Problem: Schottky slope of a TiN/ZrO₂/TiN capacitor at 358 K

I treat a planar model capacitor with the layer sequence TiN/ZrO₂/TiN. My aim is the slope of its Schottky plot, ln(J/T²) against √F, and what that slope says about the oxide. J is the leakage current density and F the magnitude of the electric field in the oxide. The field pulls electrons out of the negative electrode.

Given conditions:

– Temperature T = 358 K.
– Oxide thickness d = 6 nm.
– Working field F = 1 MV/cm.

Assumed parameters of the model:

– High-frequency relative permittivity of the oxide, ε∞ = 5.
– Electrode barrier before image lowering, Φ = 1.3 eV, counted from the Fermi level of the electrode to the conduction-band edge of the oxide at the interface.
– Electron mass m = 1 mₑ in both the electrode and the oxide.

The numbers that follow from these parameters belong to the model. They are not measured properties of TiN or ZrO₂.

A second capacitor has the same thickness, electron mass and temperature, but its ε∞ and Φ are unknown. Its constructed readings are:

F = 0.64 MV/cm, J = 0.63 nA/cm²
F = 0.81 MV/cm, J = 1.10 nA/cm²
F = 1.00 MV/cm, J = 1.90 nA/cm²
F = 1.21 MV/cm, J = 3.30 nA/cm²

Questions:

(a) Where is the top of the barrier at the working field, and by how much is it lowered?
(b) What is the slope of the Schottky plot?
(c) What is J at the working field, and how strongly does it react to the field?
(d) Which ε∞ and Φ follow from the readings?
(e) By how much does the second electrode change the slope?

Solution

Premises and conventions

I write q > 0 for the elementary charge, so an electron carries −q. The emitting electrode fills x < 0, and x is the distance into the oxide. Energies are counted from the Fermi level of the emitting electrode.

Both electrodes are ideal conductors with the same work function, and the oxide holds no fixed or trapped charge. The field is then uniform, F = V/d, where V is the applied voltage. At the working field V = 0.60 V.

I hold the ions of the oxide fixed while an electron crosses the barrier region. The polarisation that follows the moving electron is then electronic, and the image force contains

ε = ε∞ ε₀.

The static permittivity does not enter the other term either, because V and d already fix F. For (a) to (d) I keep the image in the emitting electrode and leave out the images in the second one. I bring those back in (e).

(a) Lowering of the barrier

An electron at x has an image charge +q at −x. The two are 2x apart, so the electron is pulled back with the force

q²/[4πε(2x)²] = q²/(16πεx²).

The work needed to take it from x to infinity against this force is

∫ from x to ∞ of q²/(16πεy²) dy = q²/(16πεx).

The image energy is therefore −q²/(16πεx).

I add the barrier and the energy in the applied field:

U(x) = Φ − q²/(16πεx) − qFx.

At the top dU/dx = 0, hence

q²/(16πεx²) = qF,
xₘ = √[q/(16πεF)].

The second derivative of U is −q²/(8πεx³), which is negative, so this point is a maximum. At xₘ the image term and the field term are equal. The lowering is twice either of them:

ΔΦ = 2qFxₘ = √[q³F/(4πε)].

This is an energy. Divided by q it becomes a voltage, √[qF/(4πε)].

Now the numbers. With q = 1.602 × 10⁻¹⁹ C and ε₀ = 8.854 × 10⁻¹² C/(V m), the permittivity is

ε = 5 × 8.854 × 10⁻¹² C/(V m) = 4.427 × 10⁻¹¹ C/(V m).

The field is F = 1.00 × 10⁸ V/m. The units under the root for xₘ are C/[C/(V m) × V/m] = m², as they must be, and I get

xₘ = 0.849 nm,
ΔΦ = 2qFxₘ = 0.170 eV.

The barrier that remains is

B = Φ − ΔΦ = 1.3 eV − 0.170 eV = 1.13 eV.

(b) From the lowered barrier to the slope

I need the current that passes over a barrier of height B. The electrode has a parabolic band with mass m. An electron with forward energy Eₓ above B passes and reaches the other electrode; one with Eₓ below B is turned back. Here Eₓ is the forward kinetic energy plus the energy of the band bottom. The model thus contains neither tunnelling nor reflection above the barrier.

Per unit volume there are 2 d³p/h³ states in the momentum element d³p, spin included. With the occupation f and the forward velocity vₓ,

J = (2q/h³) ∫ vₓ f d³p.

The forward part transforms by vₓ dpₓ = dEₓ. The transverse part, in polar coordinates, becomes dp_y dp_z → 2πm dEₜ, where Eₜ is the transverse kinetic energy. So

J = (4πqm/h³) ∫ from B to ∞ dEₓ ∫ from 0 to ∞ dEₜ 1/{1 + exp[(Eₓ + Eₜ)/(k_B T)]}.

For z > 0 the Fermi function 1/(1 + e^z) lies below e^(−z), and the difference is smaller than e^(−2z). With the exponential in its place the double integral is (k_B T)² exp[−B/(k_B T)]. The relative error made by this replacement is below ¼ exp[−B/(k_B T)], which here is 3.1 × 10⁻¹⁷. The result is

J = A T² exp[−(Φ − ΔΦ)/(k_B T)], with A = 4πqm k_B²/h³.

I divide by T², take the logarithm and insert ΔΦ:

ln(J/T²) = ln A − Φ/(k_B T) + {√[q³/(4πε)]/(k_B T)} √F.

The logarithms refer to numerical values in a fixed set of units. A change of the current unit shifts ln(J/T²) and ln A by the same constant and leaves the slope alone. At fixed T, with Φ and ε independent of F, the plot against √F is a straight line with the slope

S = √[q³/(4πε)]/(k_B T), where ε = ε∞ ε₀.

Neither Φ nor A appears in S. The assumed barrier and mass therefore affect the height of the line but not its steepness.

For the number I use k_B T = 30.85 meV. The quickest route is to divide the lowering at the working field by k_B T and by √F:

S = (169.7 meV / 30.85 meV) / √(1 MV/cm) = 5.50 (MV/cm)^(−1/2).

In SI units this is S = 5.50 × 10⁻⁴ (V/m)^(−1/2). The product S√F is a pure number, which is what an addend to a logarithm has to be.

(c) The current and its response to the field

The prefactor with the assumed mass is

A = 120 A/(cm² K²).

Multiplied by T² it gives A T² = 1.54 × 10⁷ A/cm². The exponent is

−B/(k_B T) = −(1130 meV)/(30.85 meV) = −36.64.

Hence

J = 1.89 nA/cm².

At fixed temperature the current ratio between two fields follows from S alone:

J(F₂)/J(F₁) = exp[S(√F₂ − √F₁)].

From 0.81 to 1.21 MV/cm the model current grows by the factor 3.00.

For small changes I differentiate with respect to ln F:

d ln J/d ln F = ½S√F = ΔΦ/(2k_B T).

At the working field this is 2.75. It is the local exponent of J as a power of F, and it grows as √F.

(d) Reading the second capacitor

I make the variables dimensionless with F₀ = 1 MV/cm and J₀ = 1 nA/cm²:

u = √(F/F₀), y = ln(J/J₀).

Since T is fixed, ln J and ln(J/T²) have the same slope. The four points are

u = 0.800, y = -0.4620
u = 0.900, y = 0.0953
u = 1.000, y = 0.6419
u = 1.100, y = 1.1939

With a bar for the mean over the points, the least-squares line y = b + su has

s = Σ(u − ū)(y − ȳ)/Σ(u − ū)² = 5.514,
b = ȳ − sū = −4.871.

The measured slope is S = s/√F₀. I solve the slope formula for the permittivity:

ε∞ = q³F₀/[4πε₀(k_B T s)²].

The units check: q³F₀/ε₀ has the unit C³ × (V/m)/[C/(V m)] = C²V² = J², and so has (k_B T)². The value is

ε∞ = 4.98.

The slope enters squared, so a small relative error of s appears in ε∞ doubled and with the opposite sign. To get its size I look at the residuals r = y − b − su, in the order of the points:

-0.0021, 0.0038, -0.0011, -0.0005

I assume independent scatter of equal variance in y and no error in u or T. Four points less two fitted constants leave two degrees of freedom, and the standard error of the slope is

σ_s = √{Σr²/[2Σ(u − ū)²]} = 0.014.

For the permittivity this means σ_ε = 2ε∞σ_s/s = 0.026.

The intercept gives the barrier. At u = 0 the line stands for the current density J₀e^b, and the emission law without lowering gives A T² exp[−Φ/(k_B T)]. Equating the two,

Φ = k_B T [ln(A T²/J₀) − b] = 1.30 eV.

This step uses A and with it the assumed mass. If the mass is changed by a factor g, the extracted Φ moves by k_B T ln g, while the extracted ε∞ stays where it is.

The plot below shows the four readings with the one-electrode model lines for three values of ε∞, all at T = 358 K, Φ = 1.3 eV and m = 1 mₑ, extended to u = 0. The lines share one intercept, which is set by the barrier and the mass, and a smaller ε∞ makes them steeper. The readings lie close to the line for ε∞ = 5.

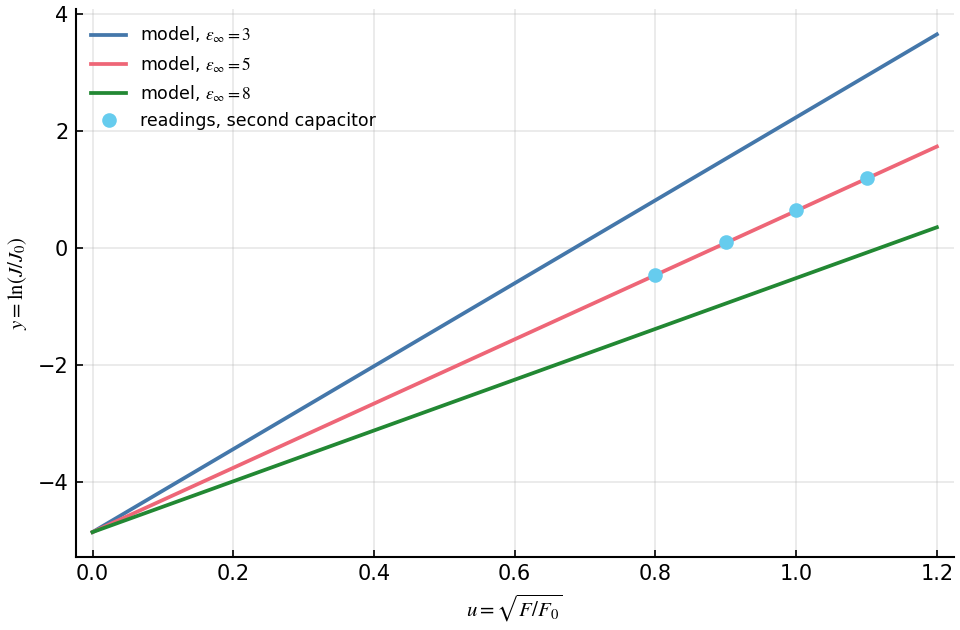

(e) The second electrode

Two conducting planes produce an endless row of images. For an electron at x between planes at 0 and d there are charges +q at 2nd − x for every integer n, and charges −q at 2nd + x for every integer n except 0. The interaction energy with induced charge carries a factor ½. I pair the terms n and −n and obtain

U_image = −[q²/(8πε)] {1/(2x) + Σ x²/[nd(n²d² − x²)]}, n = 1, 2, 3, …

The first term is the image energy used so far. The sum is positive for 0 < x < d, so the second electrode lowers the barrier further.

I measure x in units of the old xₘ and set w = x/xₘ and D = d/xₘ. At the working field D = 7.07. The total lowering at position w is

(ΔΦ/2) {1/w + w + 2Σ w²/[nD(n²D² − w²)]},

and the top of the barrier is where this expression has its minimum near w = 1. Numerically I find w = 0.9931. The extra lowering is 0.58 meV, which multiplies J by 1.019.

For the slope I need the derivative of the top with respect to F. At the top the derivative of U with respect to x vanishes, so the shift of the position does not contribute to first order. What remains is the explicit term −qFx, and therefore

d(lowering)/dF = q x_top.

With the first electrode alone the same rule gives q xₘ. The local slope with both electrodes is thus

S_both = w S, with w = x_top/xₘ.

At the working field it is 5.46 (MV/cm)^(−1/2).

The leading term for large D shows the trend. There the sum becomes ζ(3)w²/D³, where ζ(3) = Σ1/n³, and the minimum shifts to

w ≈ 1 − 2ζ(3)/D³ = 0.9932.

The second electrode lowers the barrier and yet flattens the plot. Its contribution to the lowering falls as 1/F in this order, because xₘ shrinks as the field rises.

If I read a local slope at the working field with the one-electrode formula, I get ε∞/w² in place of ε∞. That is too large by 1.4 percent.

The second electrode also emits. Its electrons have to climb to the same top, but their Fermi level lies lower by qV. Their current is the forward current times exp[−qFd/(k_B T)]. This factor is 3.6 × 10⁻⁹ at the working field and 3.9 × 10⁻⁶ at the lowest field of the readings.

Results

(a) xₘ = 0.849 nm and ΔΦ = 0.170 eV.
(b) S = √[q³/(4πε∞ε₀)]/(k_B T) = 5.50 (MV/cm)^(−1/2).
(c) J = 1.89 nA/cm², with the local field exponent 2.75.
(d) ε∞ = 4.98 and Φ = 1.30 eV for the second capacitor, from the one-electrode formula.
(e) The second electrode multiplies the local slope at the working field by 0.9931.